# Thermal rates from the imaginary part of the self-energy

## Result

A photon mode with wave vector $\mathbf k$, frequency $\omega=k$ and a fixed transverse polarisation is coupled to a medium in thermal equilibrium at temperature $T$. Its mean occupation $N$ obeys

$$\frac{dN}{dt}=(1+N)\,\Gamma_{\rm gain}-N\,\Gamma_{\rm loss}.\tag{1}$$

The Kubo–Martin–Schwinger (KMS) condition fixes the ratio of the two rates, and the retarded self-energy $\Pi_R$ fixes their difference $\Gamma=\Gamma_{\rm loss}-\Gamma_{\rm gain}$:

$$\frac{\Gamma_{\rm gain}}{\Gamma_{\rm loss}}=e^{-\omega/T},\tag{2}$$

$$\operatorname{Im}\Pi_R=-\omega\,(\Gamma_{\rm loss}-\Gamma_{\rm gain}).\tag{3}$$

The number of photons emitted into empty modes, per unit volume and time and per polarisation, is

$$\frac{dR}{d^3k}=-\frac{n_B(\omega)\,\operatorname{Im}\Pi_R}{(2\pi)^3\,\omega},\qquad n_B(\omega)=\frac{1}{e^{\omega/T}-1}.\tag{4}$$

For a fermion mode of energy $\omega$, with retarded propagator $1/(\nu-\omega-\Sigma_R)$ at frequency $\nu$, the sum of the rates takes the place of the difference:

$$2\omega\operatorname{Im}\Sigma_R=-\omega\,(\Gamma_{\rm loss}+\Gamma_{\rm gain}).\tag{5}$$

**Conventions.** Up to Problem 7, $\hbar=c=k_B=1$, electromagnetic units are Heaviside–Lorentz, and $\beta=1/T$. Fields vary as $e^{-i\nu t}$. The sign of $\Pi_R$ is fixed by the transverse dispersion relation $\nu^2-k^2-\Pi_R(\nu,k)=0$. A self-energy written without arguments is taken at $\nu=\omega$. The uncoupled medium has eigenstates $|m\rangle$ with energies $E_m$ and thermal probabilities $p_m$, and $E_{nm}=E_n-E_m$.

**Premises.**

1. The medium is homogeneous, isotropic and symmetric under reflections, so that different wave vectors and linear polarisations do not mix. It stays in equilibrium while the mode evolves.
2. Rates and self-energies are taken to second order in the coupling, with the free dispersion relation for the mode.
3. The spectrum of the medium is continuous in the limit of large volume, and its correlations decay in a time short compared with the relaxation time of the mode. Rates are computed by Fermi's golden rule.

## Problem 1. Gain and loss as correlation functions

In the Coulomb gauge and a volume $V$, a mode with real polarisation vector $\boldsymbol\epsilon$ contributes

$$\mathbf A=\frac{\boldsymbol\epsilon}{\sqrt{2\omega V}}\left(a\,e^{i\mathbf k\cdot\mathbf x}+a^\dagger e^{-i\mathbf k\cdot\mathbf x}\right)$$

to the vector potential. It couples to the current $\mathbf j$ of the medium through $H_{\rm int}=-\int d^3x\,\mathbf j\cdot\mathbf A$. Define

$$J=\frac{1}{\sqrt V}\int d^3x\;\boldsymbol\epsilon\cdot\mathbf j(\mathbf x)\,e^{-i\mathbf k\cdot\mathbf x},$$

$$W_>(\nu)=\int dt\,e^{i\nu t}\langle J(t)J^\dagger(0)\rangle,\qquad W_<(\nu)=\int dt\,e^{i\nu t}\langle J^\dagger(0)J(t)\rangle .$$

Show that (1) holds with

$$\Gamma_{\rm loss}=\frac{W_>(\omega)}{2\omega},\qquad \Gamma_{\rm gain}=\frac{W_<(\omega)}{2\omega}.\tag{6}$$

**Solution.** In terms of $J$ the coupling is

$$H_{\rm int}=-\frac{aJ^\dagger+a^\dagger J}{\sqrt{2\omega}} .$$

Write $J_{mn}=\langle m|J|n\rangle$, so that $\langle m|J(t)|n\rangle=J_{mn}e^{-iE_{nm}t}$. Inserting a complete set of states and integrating over time gives

$$\begin{aligned}W_>(\nu)&=2\pi\sum_{m,n}p_m\,|J_{mn}|^2\,\delta(\nu-E_{nm}),\\ W_<(\nu)&=2\pi\sum_{m,n}p_n\,|J_{mn}|^2\,\delta(\nu-E_{nm}).\end{aligned}\tag{7}$$

Let the mode hold $\ell$ photons. Absorption takes $|m,\ell\rangle$ to $|n,\ell-1\rangle$, with squared matrix element $\ell\,|J_{mn}|^2/2\omega$. The golden rule multiplies this by $2\pi\delta(\omega-E_{nm})$. Averaging over the initial state $m$ and summing over $n$ gives the rate $\ell\,W_>(\omega)/2\omega$.

Emission takes $|n,\ell\rangle$ to $|m,\ell+1\rangle$, with squared matrix element $(\ell+1)|J_{mn}|^2/2\omega$ and the same delta function. The initial state now has the weight $p_n$, so the rate is $(\ell+1)W_<(\omega)/2\omega$.

Each absorption lowers $\ell$ by one and each emission raises it by one. Both rates are linear in $\ell$, so their average over any distribution of photon numbers follows from replacing $\ell$ by its mean $N$. This gives (1) with the rates (6).

## Problem 2. The KMS condition and relaxation

Prove the KMS condition

$$W_<(\nu)=e^{-\beta\nu}\,W_>(\nu),\tag{8}$$

deduce (2), and show that the occupation relaxes to $n_B(\omega)$ at the rate $\Gamma$.

**Solution.** Thermal probabilities satisfy $p_n=p_m e^{-\beta E_{nm}}$. The current conserves the charges of the medium, so any chemical potentials cancel from this ratio. The delta function in (7) sets $E_{nm}=\nu$, and the factor $e^{-\beta\nu}$ comes out of the sum for $W_<$. What remains is $W_>$, which proves (8). At $\nu=\omega$, (6) and (8) give (2).

By (2), the difference of the rates is

$$\Gamma=\Gamma_{\rm loss}\left(1-e^{-\beta\omega}\right)=\Gamma_{\rm gain}\left(e^{\beta\omega}-1\right).$$

It is non-negative because every term of $W_>$ is non-negative and $\omega>0$. Solving for the two rates gives

$$\Gamma_{\rm gain}=n_B\,\Gamma,\qquad \Gamma_{\rm loss}=(1+n_B)\,\Gamma .\tag{9}$$

Equation (1) becomes $dN/dt=\Gamma_{\rm gain}-\Gamma N=-\Gamma\,(N-n_B)$, with the solution

$$N(t)=n_B+\left[N(0)-n_B\right]e^{-\Gamma t}.\tag{10}$$

The relaxation rate is a difference because the stimulated emission $N\Gamma_{\rm gain}$ offsets part of the absorption $N\Gamma_{\rm loss}$.

## Problem 3. The photon self-energy

Show that the response of the medium to a transverse wave gives the self-energy

$$\Pi_R(\nu,k)=-i\int_0^\infty dt\,e^{i(\nu+i0)t}\,\langle[J(t),J^\dagger(0)]\rangle,\tag{11}$$

up to a real constant. Prove (3), and show that the intensity of the wave decays at the rate $\Gamma$.

**Solution.** Apply the classical field $\mathbf A=\boldsymbol\epsilon\,V^{-1/2}\mathcal A(t)\,e^{i\mathbf k\cdot\mathbf x}+\text{c.c.}$, with $\mathcal A\propto e^{-i\nu t}$. The perturbation is $-(\mathcal A J^\dagger+\mathcal A^*J)$. By translation invariance $\langle[J(t),J(t')]\rangle=0$, so Kubo's formula for the linear response reads

$$\langle J(t)\rangle=i\int_{-\infty}^t dt'\,\langle[J(t),J^\dagger(t')]\rangle\,\mathcal A(t')=-\Pi_R(\nu,k)\,\mathcal A(t),$$

with $\Pi_R$ given by (11). A term of the Hamiltonian that is quadratic in $\mathbf A$ adds a current proportional to the instantaneous field, with a real coefficient. At this order it adds a real constant to $\Pi_R$ and leaves the imaginary part unchanged.

The transverse Maxwell equation is $(k^2-\nu^2)\mathcal A=\langle J\rangle$. Inserting the response gives $(\nu^2-k^2-\Pi_R)\mathcal A=0$, so (11) is the self-energy with the stated sign.

A complete set of states turns the commutator into

$$\langle[J(t),J^\dagger(0)]\rangle=\sum_{m,n}(p_m-p_n)\,|J_{mn}|^2\,e^{-iE_{nm}t}.$$

With $-i\int_0^\infty dt\,e^{i(x+i0)t}=1/(x+i0)$, this yields

$$\Pi_R(\nu,k)=\sum_{m,n}\frac{(p_m-p_n)\,|J_{mn}|^2}{\nu-E_{nm}+i0}.$$

Now use $\operatorname{Im}\,(x+i0)^{-1}=-\pi\delta(x)$ and compare with (7):

$$\operatorname{Im}\Pi_R(\nu,k)=-\tfrac12\left[W_>(\nu)-W_<(\nu)\right].$$

At $\nu=\omega$ the bracket equals $2\omega\Gamma$ by (6), which proves (3).

To first order in $\Pi_R$, the positive root of the dispersion relation is $\nu=\omega+\Pi_R/2\omega$. Its imaginary part is $-\Gamma/2$, so $|\mathcal A|^2\propto e^{-\Gamma t}$. The intensity of a coherent wave thus decays at the same rate as the excess occupation in (10).

## Problem 4. A fermion mode

A fermion mode with annihilation operator $f$ has the Hamiltonian $\omega f^\dagger f$ and the coupling $f^\dagger\eta+\eta^\dagger f$. The operator $\eta$ of the medium anticommutes with $f$ and $f^\dagger$ and removes one fermion from the medium, whose chemical potential is $\mu_c$. Prove (5), and show that the occupation relaxes to the Fermi distribution at the rate $\Gamma_{\rm loss}+\Gamma_{\rm gain}$.

**Solution.** With $\eta_{mn}=\langle m|\eta|n\rangle$, the golden rule gives the rates for emptying an occupied mode and for filling an empty one:

$$\begin{aligned}\Gamma_{\rm loss}&=2\pi\sum_{m,n}p_m|\eta_{mn}|^2\,\delta(\omega-E_{nm}),\\ \Gamma_{\rm gain}&=2\pi\sum_{m,n}p_n|\eta_{mn}|^2\,\delta(\omega-E_{nm}).\end{aligned}$$

The state $n$ has one fermion more than the state $m$. Hence $p_n/p_m=e^{-\beta(E_{nm}-\mu_c)}$ and $\Gamma_{\rm gain}/\Gamma_{\rm loss}=e^{-\beta(\omega-\mu_c)}$, which reduces to (2) for $\mu_c=0$.

The mode is occupied with probability $N$ and empty with probability $1-N$. Therefore

$$\frac{dN}{dt}=(1-N)\Gamma_{\rm gain}-N\Gamma_{\rm loss}=-(\Gamma_{\rm loss}+\Gamma_{\rm gain})(N-n_F),$$

where $n_F=\Gamma_{\rm gain}/(\Gamma_{\rm loss}+\Gamma_{\rm gain})=1/(e^{\beta(\omega-\mu_c)}+1)$.

For the self-energy, define the retarded functions of fermionic operators with the anticommutator,

$$G_{XY}(\nu)=-i\int_0^\infty dt\,e^{i(\nu+i0)t}\,\langle\{X(t),Y(0)\}\rangle .$$

The equation of motion $i\dot f=\omega f+\eta$ and its adjoint give, in the equilibrium state of the coupled system,

$$(\nu-\omega)\,G_{ff^\dagger}=1+G_{\eta f^\dagger},\qquad(\nu-\omega)\,G_{\eta f^\dagger}=G_{\eta\eta^\dagger}.$$

Thus $G_{ff^\dagger}=(\nu-\omega)^{-1}+(\nu-\omega)^{-2}G_{\eta\eta^\dagger}$. Comparison with the expansion of $1/(\nu-\omega-\Sigma_R)$ shows that, to second order, $\Sigma_R$ is $G_{\eta\eta^\dagger}$ evaluated in the uncoupled medium:

$$\Sigma_R(\nu)=\sum_{m,n}\frac{(p_m+p_n)\,|\eta_{mn}|^2}{\nu-E_{nm}+i0}.$$

The anticommutator has produced the sum of the weights. At $\nu=\omega$ the imaginary part is $-\tfrac12(\Gamma_{\rm loss}+\Gamma_{\rm gain})$, which proves (5).

## Problem 5. The photon emission rate

Prove (4). Show that the spectrum summed over directions and both polarisations is

$$\frac{dR}{d\omega}=-\frac{\omega\,n_B(\omega)}{\pi^2}\operatorname{Im}\Pi_R ,\tag{12}$$

and find the net emission into modes of occupation $N$.

**Solution.** By (1), an empty mode gains photons at the rate $\Gamma_{\rm gain}$. For each polarisation the cell $d^3k$ holds $V\,d^3k/(2\pi)^3$ modes, so the rate per unit volume is

$$\frac{dR}{d^3k}=\frac{\Gamma_{\rm gain}}{(2\pi)^3}.$$

Equations (9) and (3) give $\Gamma_{\rm gain}=n_B\Gamma=-n_B\operatorname{Im}\Pi_R/\omega$, which proves (4).

In an isotropic medium the directions contribute $4\pi\omega^2\,d\omega$ and the polarisations a factor of two. Since $8\pi/(2\pi)^3=1/\pi^2$, the spectrum is $dR/d\omega=\omega^2\Gamma_{\rm gain}/\pi^2$, which is (12).

For an occupied mode, (1) and (9) give $dN/dt=\Gamma_{\rm gain}(1-N/n_B)$. The net emission is therefore

$$\frac{dR_{\rm net}}{d^3k}=\left(1-\frac{N}{n_B}\right)\frac{dR}{d^3k}.\tag{13}$$

It vanishes when the radiation has the temperature of the medium.

## Problem 6. A magnetic dipole line in a gas

An ideal, non-relativistic Boltzmann gas has the number density $n_{\rm at}$ and the atomic mass $M$. Each atom has a lower level with $g_l$ sublevels and an upper level with $g_u$ sublevels, separated by $\omega_0$ and connected by the magnetic moment $\boldsymbol\mu$. The probabilities of a single lower and a single upper sublevel are

$$w_l=\frac{1}{g_l+g_u e^{-\beta\omega_0}},\qquad w_u=w_l\,e^{-\beta\omega_0}.$$

Define the line strength $D=\sum_{u,l}|\langle u|\mu_z|l\rangle|^2$, and keep the terms that are resonant near $\nu=\omega_0$. Show that

$$\operatorname{Im}\Pi_R=-\pi\,n_{\rm at}D\,\omega^2\left[w_l\,\phi_+(\omega)-w_u\,\phi_-(\omega)\right],\tag{14}$$

where

$$\phi_\pm(\nu)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(\nu-\omega_0\mp\omega_r)^2}{2\sigma^2}\right],\qquad \sigma^2=\frac{k^2T}{M},\qquad\omega_r=\frac{k^2}{2M}.$$

Verify the KMS condition across the line. Show that, to leading order in $T/M$ and $\omega_0/M$, the total emission rate is

$$R=n_{\rm at}\,g_uw_u\,A_{ul},\qquad A_{ul}=\frac{D\,\omega_0^3}{\pi g_u}.\tag{15}$$

**Solution.** Atoms at the positions $\mathbf x_i$ carry the magnetisation current $\mathbf j=\nabla\times\sum_i\boldsymbol\mu_i\,\delta(\mathbf x-\mathbf x_i)$. Integration by parts gives

$$J=\frac{i}{\sqrt V}\sum_i(\boldsymbol\epsilon\times\mathbf k)\cdot\boldsymbol\mu_i\;e^{-i\mathbf k\cdot\mathbf x_i}.$$

The atoms are independent and have zero mean moment, so cross terms between different atoms drop out of the correlation functions. The vector $\boldsymbol\epsilon\times\mathbf k$ has the length $k$. The sum over all sublevels is invariant under rotations, so the squared matrix elements of each atom add up to $k^2D/V$.

An absorbing atom goes from momentum $\mathbf p$ to $\mathbf p+\mathbf k$ and takes up the energy $\omega_0+\mathbf k\cdot\mathbf p/M+\omega_r$. An emitting atom goes from $\mathbf p$ to $\mathbf p-\mathbf k$ and gives up $\omega_0+\mathbf k\cdot\mathbf p/M-\omega_r$. In the Maxwell distribution, $\mathbf k\cdot\mathbf p/M$ is Gaussian with zero mean and variance $\sigma^2$. The delta functions in (7) therefore average to $\phi_+$ and $\phi_-$:

$$W_>=2\pi\,n_{\rm at}k^2D\,w_l\,\phi_+,\qquad W_<=2\pi\,n_{\rm at}k^2D\,w_u\,\phi_- .$$

At $\nu=k=\omega$, (6) gives

$$\Gamma_{\rm loss}=\pi\,n_{\rm at}D\,\omega\,w_l\,\phi_+,\qquad\Gamma_{\rm gain}=\pi\,n_{\rm at}D\,\omega\,w_u\,\phi_- ,\tag{16}$$

and (3) turns these rates into (14).

The ratio of the two profiles is

$$\frac{\phi_-}{\phi_+}=\exp\left[-\frac{2\omega_r(\nu-\omega_0)}{\sigma^2}\right]=e^{-\beta(\nu-\omega_0)}.$$

Multiplied by $w_u/w_l=e^{-\beta\omega_0}$, it gives $W_</W_>=e^{-\beta\nu}$. The level populations supply the Boltzmann factor at $\omega_0$, and the recoil shift $\omega_r$ supplies its variation across the line.

It follows that $n_B\,(w_l\phi_+-w_u\phi_-)=w_u\phi_-$. Inserting (14) into (12) and integrating over the line gives

$$R=\frac{n_{\rm at}\,w_u D}{\pi}\int d\omega\;\omega^3\,\phi_-(\omega).$$

To leading order in $T/M$ and $\omega_0/M$, the profile acts as $\delta(\omega-\omega_0)$ and the integral equals $\omega_0^3$. This proves (15). Since $n_{\rm at}g_uw_u$ is the density of atoms in the upper level, $A_{ul}$ is the spontaneous decay rate of one such atom.

## Problem 7. The strength of a hyperfine line

An atom has an electron spin $s=1/2$, no orbital angular momentum and a nuclear spin $I$. The upper level has $F=I+1/2$ and the lower level $F=I-1/2$, so that $g_u=2I+2$ and $g_l=2I$. Take the moment that couples to the radiation to be $\boldsymbol\mu=-g_s\mu_B\mathbf s$, with the Bohr magneton $\mu_B$. Show that

$$D=g_s^2\mu_B^2\,\frac{2I(I+1)}{3(2I+1)},\qquad A_{ul}=\frac{g_s^2\mu_B^2\,\omega_0^3}{3\pi}\,\frac{I}{2I+1}.\tag{17}$$

**Solution.** The operator $s_z$ conserves the projection $m_F$ of the total angular momentum. Put $\kappa=I+1/2$. For each $m_F$ with $|m_F|\le \kappa-1$, let $|\!\uparrow\rangle$ and $|\!\downarrow\rangle$ be the product states with electron projection $\pm1/2$ and nuclear projection $m_F\mp1/2$. The Clebsch–Gordan coefficients for adding a spin $1/2$ give

$$|u\rangle=\cos\theta\,|\!\uparrow\rangle+\sin\theta\,|\!\downarrow\rangle,\qquad|l\rangle=-\sin\theta\,|\!\uparrow\rangle+\cos\theta\,|\!\downarrow\rangle,$$

with $\cos^2\theta=\tfrac12(1+m_F/\kappa)$. Then $\langle u|s_z|l\rangle=-\sin\theta\cos\theta$, whose square is $\tfrac14(1-m_F^2/\kappa^2)$.

There are $2\kappa-1$ such values of $m_F$, and their squares add up to $\kappa(\kappa-1)(2\kappa-1)/3$. Hence

$$\sum_{m_F}|\langle u|s_z|l\rangle|^2=\frac{2\kappa-1}{4}\left(1-\frac{\kappa-1}{3\kappa}\right)=\frac{4\kappa^2-1}{12\kappa}=\frac{2I(I+1)}{3(2I+1)}.$$

Multiplication by $g_s^2\mu_B^2$ gives $D$, and (15) with $g_u=2(I+1)$ gives $A_{ul}$.

## Problem 8. Thermal microwave emission on the caesium hyperfine line

Model caesium vapour at $T=$ 300 K as the gas of Problems 6 and 7, with the atomic mass 133 amu. The assumed parameters of the model are the nuclear spin $I=$ 3.5, the factor $g_s=$ 2, the line frequency $\omega_0/2\pi=$ 9.2 GHz and the density $n_{\rm at}=$ 10⁹ cm⁻³. All numbers below belong to this model.

(a) Find the two rates and $\operatorname{Im}\Pi_R$ at $\omega=\omega_0$, and check the separation of time scales in premise 3.

(b) Find the emission spectrum at $\omega_0$, the total photon rate and the emitted power per unit volume.

(c) Find the net emission when the modes are held at the occupation of black-body radiation at $T_r=$ 77 K.

**Solution.** The levels are $F=4$ with $g_u=9$ and $F=3$ with $g_l=7$, and (17) gives $D=\tfrac{21}{4}\mu_B^2$. In SI units, with $\Pi_R$ measured as a squared angular frequency and $\mu_0$ the vacuum permeability, (16), (12) and (17) read

$$\Gamma_{\rm loss}=\frac{\pi\mu_0n_{\rm at}D\,\omega}{\hbar}\,w_l\phi_+,\qquad\Gamma_{\rm gain}=\frac{\pi\mu_0n_{\rm at}D\,\omega}{\hbar}\,w_u\phi_-,$$

$$\frac{dR}{d\omega}=-\frac{\omega\,n_B\operatorname{Im}\Pi_R}{\pi^2c^3},\qquad A_{ul}=\frac{7\mu_0\mu_B^2\,\omega_0^3}{12\pi\hbar c^3}.$$

The profiles have $\sigma=\omega\sqrt{k_BT/Mc^2}$ and $\omega_r=\hbar\omega^2/2Mc^2$. Equations (3) and (4) keep their form, with the exponent $\hbar\omega/k_BT$ in $n_B$.

**(a)** At the line centre $\hbar\omega_0/k_BT=$ 0.00147, so that $n_B=$ 679. The Doppler width is $\sigma/2\pi=$ 4.20 kHz. The ratios $\sigma/\omega_0=$ 4.57 × 10⁻⁷ and $\omega_r/\omega_0=$ 1.54 × 10⁻¹⁶ are both small, as (15) requires.

At $\omega=\omega_0$ the two profiles are equal, and the rates are

- $\Gamma_{\rm loss}=$ 923.41 s⁻¹,
- $\Gamma_{\rm gain}=$ 922.06 s⁻¹,
- $\Gamma=$ 1.36 s⁻¹.

Stimulated emission thus cancels all but the fraction 0.00147 of the absorption. By (3), $\operatorname{Im}\Pi_R/\omega_0^2=-\Gamma/\omega_0=$ −2.35 × 10⁻¹¹.

The Fourier transform of a Gaussian profile falls as $e^{-\sigma^2t^2/2}$, so the current correlations decay in the time $1/\sigma$. The ratio of this time to the relaxation time is $\Gamma/\sigma=$ 5.14 × 10⁻⁵, which is small, as premise 3 requires.

**(b)** Equation (4) gives $dR/d^3k=$ 3.72 s⁻¹ per polarisation at the line centre; the volume units of space and of wave vector cancel. Summed over directions and polarisations, the spectrum per unit of ordinary frequency is $2\pi\,dR/d\omega=$ 0.0728 photons per cubic metre, second and hertz.

The spontaneous decay rate is $A_{ul}=$ 1.36 × 10⁻¹² s⁻¹, and the upper level holds the fraction $g_uw_u=$ 0.5621 of the atoms. By (15) the total rate is $R=$ 767 photons per cubic metre and second. The emitted power is $\hbar\omega_0R=$ 4.67 × 10⁻²¹ W/m³.

For $k_BT\gg\hbar\omega_0$, the population difference $w_l-w_u$ in the self-energy falls as $\hbar\omega_0/16k_BT$, while $n_B$ grows as $k_BT/\hbar\omega_0$. Their product tends to $1/16$. At fixed density the total rate therefore approaches the temperature-independent value $\tfrac{9}{16}n_{\rm at}A_{ul}$, from which the result above differs by less than one part in a thousand.

The rise of the Bose factor and the fall of the population difference offset each other well above $T=\hbar\omega_0/k_B=$ 0.44 K, where their product $n_B(w_l-w_u)=w_u$ levels off at $1/16$. The plot shows both factors and the product against temperature, for $\omega_0/2\pi=$ 9.2 GHz and $I=$ 3.5. At lower temperatures the upper level empties, and at fixed density the total rate (15) falls in proportion to $w_u$.

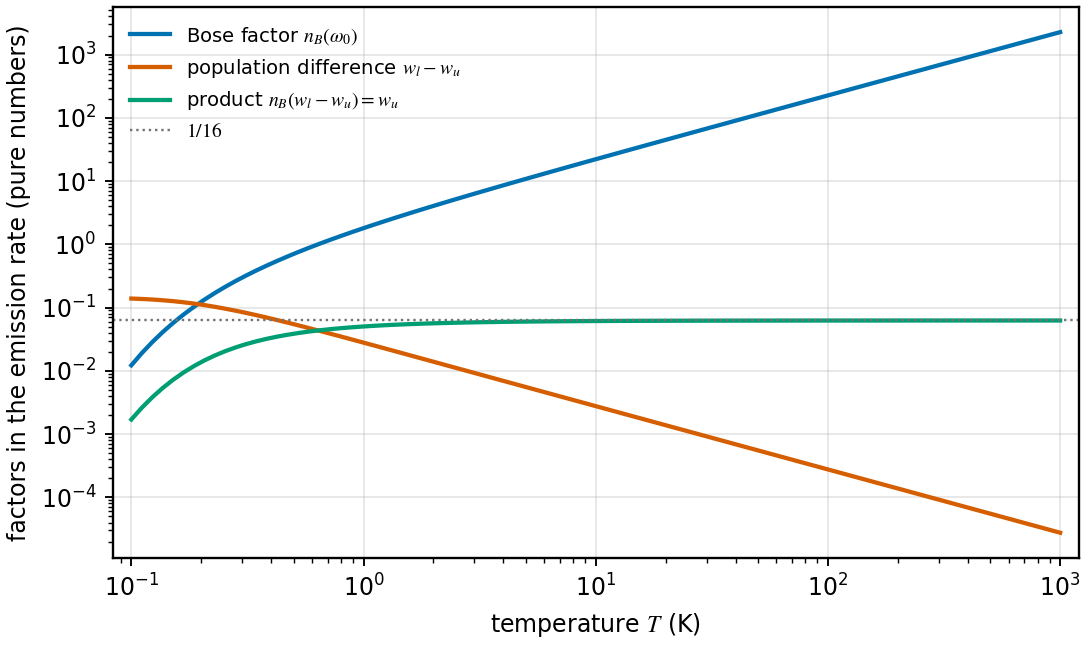

**(c)** The black-body occupation at the line is $N=1/(e^{\hbar\omega_0/k_BT_r}-1)=$ 174. The factor in (13) is $1-N/n_B=$ 0.744. The model vapour then adds to the radiation field a net $R_{\rm net}=$ 570 photons per cubic metre and second on the hyperfine line.